Start with the vertical gaps in panel (a), not the heights of the curves. Each curve gives the phase shift $\delta_l$ that a square well imposes on a Fermi-level electron of angular momentum $l$. The drag on a slowly moving well couples only neighbouring $l$, and each pair contributes

$$\frac{4k_F^2}{3\pi}(l+1)\sin^2(\delta_l-\delta_{l+1})$$

to the friction coefficient $Q_{KS}$ (drag force divided by speed).

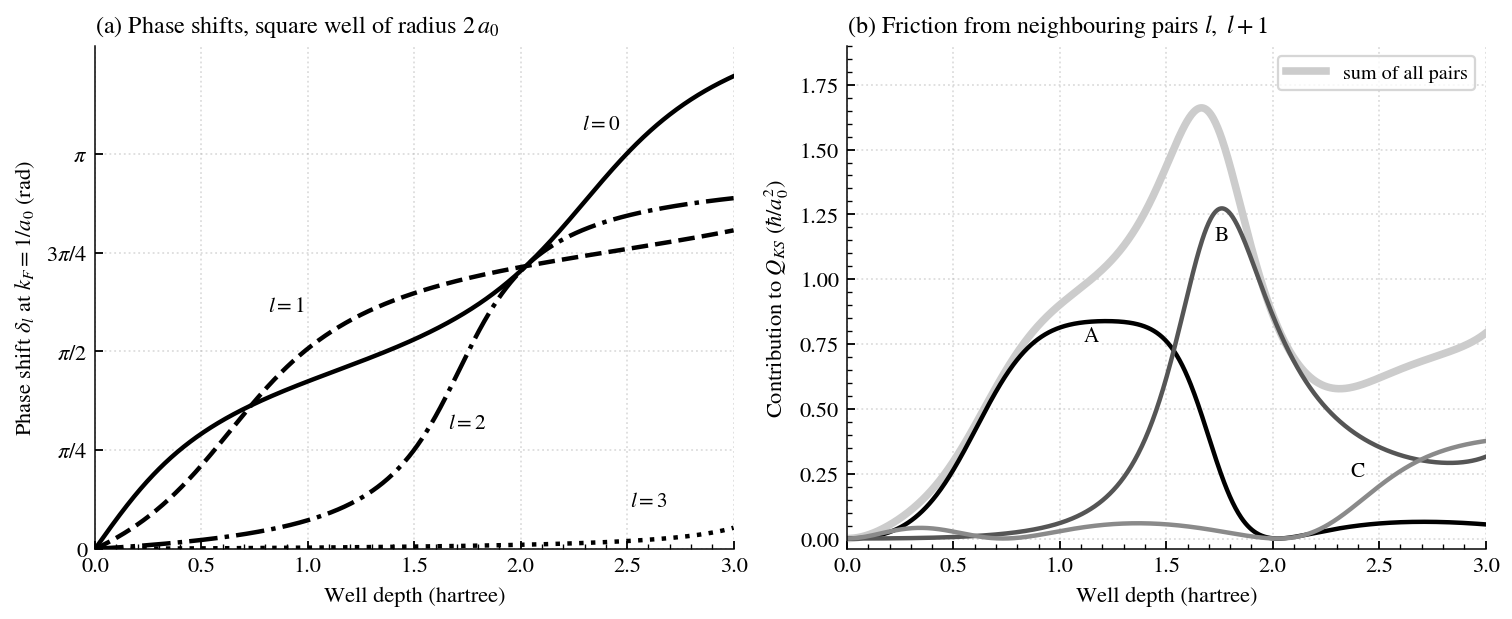

**Use crossings to find zeros.** Panel (b) labels its pairs only A, B and C. In (a), $l=0$ and $l=1$ cross near depths 0.73 and 2.02 hartree. C touches zero at both, so C is the pair 0–1. A drops to zero only at the second, where $l=1$ meets $l=2$, so A is 1–2. B is then 2–3, whose curves never meet once the well is switched on.

**Use ceilings to check.** At $k_F=1/a_0$ no pair can exceed $0.424(l+1)$, reached when the gap is $\pi/2$. For 2–3 that is 1.27, exactly where B peaks. Beyond the peak $\delta_2$ keeps rising, but B falls because the gap has passed $\pi/2$.

**Don't judge a wave alone.** At depth 2.5, $\delta_0$ is about $\pi$. An $l=0$ wave by itself would then scatter nothing, yet C is clearly above zero. The $l=1$ curve lies slightly less than $\pi/4$ below, so $\sin^2$ is just under ½ and the contribution just under 0.21, as drawn. The reverse happens near 2.02: three sizeable phase shifts coincide, A and C vanish, and the thick grey total runs almost along B.

**Know what the total leaves out.** The well is prescribed, not the self-consistently screened potential of a real ion. And $Q_{KS}$ counts only independent electrons scattering from a static potential; the friction from dynamical exchange and correlation is a separate term, absent here.